# Pore drag, growth exponents and breakaway: a separation map for MgO-doped alumina

## Premises and conventions

I want to know when a migrating grain boundary drags its pores along and when it leaves them behind, and what the attached pores do to the grain-growth law. I work from these premises.

- A boundary without pores moves at $v=M_bP$, where $P$ is the driving pressure and $M_b$ is a velocity per pressure.
- The boundary carries $N$ equal pores of radius $r$ per unit area. A pore under a force $f$ moves at $v=M_pf$, so $M_p$ is a velocity per force. I let $P$ act on the whole nominal area, pore footprints included.
- Pores stay spherical and move by surface diffusion. The diffusing unit has volume $\Omega$, the surface layer has thickness $\delta$, and $D_s$ is the effective diffusivity of whole formula units. Gas in the pores exerts no net force.
- The boundary energy $\gamma$ and the pore surface energy are isotropic.
- With mean grain size $G$, I take $P=a\gamma/G$ and $dG/dt=v$, where $a$ is a constant.
- While the pores are attached, $r=\beta G$ and $N=\nu/G^2$, with constant $\beta$ and $\nu$.

The last premise describes coarsening at constant porosity. If the boundary area per volume scales as $1/G$, the pore volume per volume scales as $G^{-1}Nr^3$, which is constant.

## Mobility of one pore

Let the pore move at $v$ along the polar axis, with $\theta=0$ at its leading pole. The solid ahead must be removed at the rate $v\cos\theta/\Omega$ per unit area. In steady motion, all units removed between the pole and $\theta$ cross the circle of length $2\pi r\sin\theta$. The surface flux $J$, in units per length and time, therefore obeys

$$
2\pi r\sin\theta\,J=\int_0^\theta \frac{v\cos\theta'}{\Omega}\,2\pi r^2\sin\theta'\,d\theta'
=\frac{\pi r^2v\sin^2\theta}{\Omega},
\qquad
J=\frac{vr\sin\theta}{2\Omega}.
$$

The layer holds $\delta/\Omega$ units per area. By the Nernst–Einstein relation, a force $g$ on each unit gives $J=(\delta/\Omega)(D_s/kT)\,g$. The power dissipated per area is $Jg=J^2\Omega kT/(D_s\delta)$. Integrated over the sphere, it is

$$
\dot W=\frac{\Omega kT}{D_s\delta}\int_0^\pi\frac{v^2r^2\sin^2\theta}{4\Omega^2}\,2\pi r^2\sin\theta\,d\theta
=\frac{2\pi kT\,r^4v^2}{3D_s\delta\Omega},
$$

because $\int_0^\pi\sin^3\theta\,d\theta=4/3$.

The pore keeps its shape, so its surface energy is constant and the work $fv$ done on it is all dissipated. Setting $fv=\dot W$ gives

$$
M_p=\frac vf=\frac{K}{r^4},\qquad K=\frac{3D_s\delta\Omega}{2\pi kT}.
$$

## Velocity of the loaded boundary

The pores pull back on the boundary with the pressure $Nf$. I have two equations for $v$ and $f$:

$$
v=M_b(P-Nf),\qquad v=M_pf.
$$

Eliminating $f=v/M_p$ gives

$$
v=\frac{P\,M_bM_p}{M_p+NM_b}.
$$

The ratio $NM_b/M_p$ decides which process sets the pace. With $r=\beta G$ and $N=\nu/G^2$ it becomes

$$
\frac{NM_b}{M_p}=\frac{\nu\beta^4M_b}{K}G^2=\left(\frac{G}{G_x}\right)^2,
\qquad
G_x=\frac{\ell}{\sqrt\nu\,\beta^2},\qquad \ell=\sqrt{\frac{K}{M_b}}.
$$

The kinetic parameters $K$ and $M_b$ enter $G_x$ only through the length $\ell$.

## Growth law and its exponent

Inserting $P=a\gamma/G$, I get

$$
\frac{dG}{dt}=\frac{a\gamma M_b}{G\,(1+G^2/G_x^2)}.
$$

I separate the variables and integrate from $G_0$ at $t=0$:

$$
\frac{G^2-G_0^2}{2}+\frac{G^4-G_0^4}{4G_x^2}=a\gamma M_bt .
$$

Multiplying by $4/G_x^2$ and completing the square gives

$$
\left(1+\frac{G^2}{G_x^2}\right)^2=\left(1+\frac{G_0^2}{G_x^2}\right)^2+\frac{4a\gamma M_bt}{G_x^2}.
$$

There are two limits.

- **Boundary control**, $G\ll G_x$: $G^2-G_0^2=2a\gamma M_bt$.
- **Pore control**, $G_0\gg G_x$: $G^4-G_0^4=4a\gamma M_bG_x^2t=\dfrac{4a\gamma K}{\nu\beta^4}\,t$.

In the second limit $M_b$ has cancelled, and $G^4$ is linear in time.

Between the limits I define a local exponent $n=1-d\ln v/d\ln G$, which returns $n$ for a law $v\propto G^{1-n}$. Differentiation gives

$$
n=2+\frac{2G^2}{G_x^2+G^2}.
$$

The same scaling covers other pore mobilities. If $M_p\propto r^{-m}$ with $m>0$, then under pore control $v\approx PM_p/N\propto G^{-1}G^{-m}G^{2}=G^{1-m}$, so $G^m$ is linear in time.

## The largest force a boundary can exert

The boundary meets the pore along a circle at latitude $\varphi$, displaced toward the leading pole. The pore surface has the same energy on both sides of this circle, so tangential balance requires the boundary to meet the sphere at a right angle. Its line of pull is then radial, with the component $\sin\varphi$ along the direction of motion. The circle has length $2\pi r\cos\varphi$, hence

$$
f(\varphi)=2\pi r\cos\varphi\;\gamma\sin\varphi=\pi r\gamma\sin2\varphi .
$$

The maximum lies at $\varphi=\pi/4$:

$$
f_{\max}=\pi r\gamma .
$$

## Breakaway

Attached steady motion requires $f=v/M_p\le f_{\max}$. The pores are lost when the loaded boundary would have to move faster than $M_pf_{\max}$:

$$
\frac{PM_b}{M_p+NM_b}>\pi r\gamma
\quad\Longleftrightarrow\quad
P-Nf_{\max}>\frac{M_p}{M_b}f_{\max}.
$$

I introduce the ratio of the greatest possible pore drag to the driving pressure,

$$
q=\frac{Nf_{\max}}{P}=\frac{\pi\nu\beta}{a},
$$

which stays constant during attached growth. Dividing the criterion by $P$ turns it into

$$
1-q>q\,\frac{M_p}{NM_b}=q\,\frac{G_x^2}{G^2}.
$$

For $q\ge1$ this cannot be met: the pores stay attached at every grain size, and $n$ tends to 4. For $q<1$ breakaway comes at

$$
G_{\rm sep}=G_x\sqrt{\frac{q}{1-q}} .
$$

Putting this into the local exponent gives

$$
n(G_{\rm sep})=2+2q .
$$

So a microstructure that is going to separate does so before its exponent reaches 4.

The velocity also jumps. Just before breakaway the boundary moves at $M_bP/(1+G_{\rm sep}^2/G_x^2)=(1-q)M_bP$. Once free of all its pores, and before it meets others, it moves at $M_bP$, which is faster by the factor $1/(1-q)$.

## The separation map

To draw the limit in the plane of pore radius and grain size, I substitute $\beta=aq/(\pi\nu)$ into $G_x$ and use $r=\beta G$:

$$
G_{\rm sep}=\frac{\pi^2\nu^{3/2}}{a^2}\,\frac{\ell}{q^{3/2}(1-q)^{1/2}},
\qquad
r_{\rm sep}=\frac{\pi\nu^{1/2}}{a}\,\frac{\ell}{\sqrt{q(1-q)}} .
$$

As $q$ runs from 0 to 1, these two expressions trace the limit. Since $q(1-q)$ is greatest at $q=1/2$, the limit has a nose at

$$
r_c=\frac{2\pi\sqrt\nu\,\ell}{a},\qquad G_c=\frac{4\pi^2\nu^{3/2}\ell}{a^2}.
$$

Pores smaller than $r_c$ stay attached at any grain size. Both coordinates are proportional to $\ell$, so a dopant that changes only $D_s$ and $M_b$ stretches the whole map by one factor,

$$
\frac{\ell'}{\ell}=\sqrt{\frac{D_s'}{D_s}\,\frac{M_b}{M_b'}} .
$$

## Numerical illustration: undoped and MgO-doped model alumina

I compare two model ceramics at 1900 K. All material parameters here are assumed, including the dopant's effect, so the results belong to the model. Common to both are $\gamma=$ 0.5 J/m², $\Omega=$ 0.04 nm³, $\delta=$ 0.3 nm, $a=$ 1, $\nu=$ 4 and $\beta=$ 0.05. The two differ in their kinetics:

| assumed quantity | undoped model | doped model |
|---|---|---|
| $D_s$ (m²/s) | 10⁻¹⁰ | 2.5 × 10⁻¹⁰ |
| $M_b$ (m⁴/(J s)) | 10⁻¹⁴ | 10⁻¹⁵ |

The kinetic lengths are $\ell=$ 46.7 nm without and 234 nm with the dopant, so doping stretches the map by a factor of 5.00. Three points on each limit, with the nose in the middle row, are:

| $q$ | undoped $r_{\rm sep}$ (µm) | undoped $G_{\rm sep}$ (µm) | doped $r_{\rm sep}$ (µm) | doped $G_{\rm sep}$ (µm) |
|---|---|---|---|---|
| 1/4 | 0.678 | 34.1 | 3.39 | 170 |
| 1/2 | 0.587 | 14.8 | 2.94 | 73.8 |
| 3/4 | 0.678 | 11.4 | 3.39 | 56.8 |

Now I follow the growth path set by the chosen $\beta$. It has $q=$ 0.628, and the pores cover a fraction $\pi\nu\beta^2=$ 0.0314 of the boundary. Since $1+G_{\rm sep}^2/G_x^2=1/(1-q)$, the growth law gives the time to breakaway as

$$
t_{\rm sep}=\frac{G_x^2}{4a\gamma M_b}\left[\frac1{(1-q)^2}-\left(1+\frac{G_0^2}{G_x^2}\right)^2\right].
$$

Both ceramics start at $G_0=$ 1 µm and are held for 50000 s.

- **Undoped model:** breakaway comes at $G_{\rm sep}=$ 12.2 µm and $r=$ 0.608 µm, after 2.72 × 10⁴ s. The local exponent has then risen to 3.26, and a boundary freed of its pores speeds up by a factor of 2.69.
- **Doped model:** breakaway would need $G_{\rm sep}=$ 60.8 µm, reached after 6.81 × 10⁶ s. At the end of the hold the grain size is 7.10 µm and the local exponent is 2.05.

The undoped model therefore loses its pores during the hold, while the doped model ends it with its pores still attached to the boundaries.

Both limits have their lowest grain size near $q=3/4$ and climb steeply as $q$ approaches 1. The curves give $G_{\rm sep}$ against $q$ for the two models at 1900 K, with $\nu=$ 4 and $a=$ 1 held fixed and $\beta$ varying with $q$; pores are attached below each curve. Growth at constant $q$ runs straight up the plot, so the path chosen here, marked at $q=$ 0.628, meets the undoped limit well before the doped one.

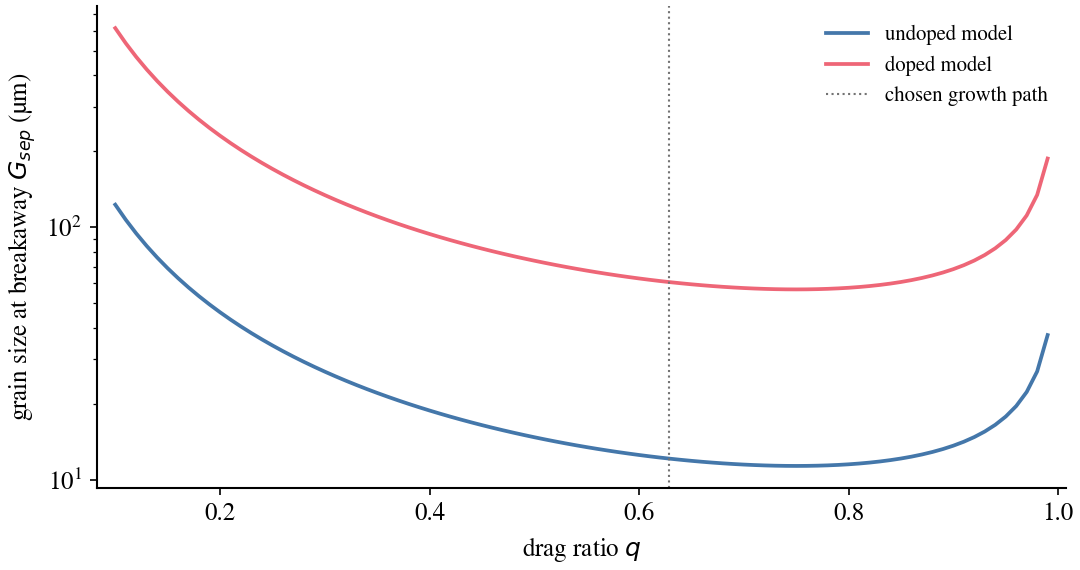

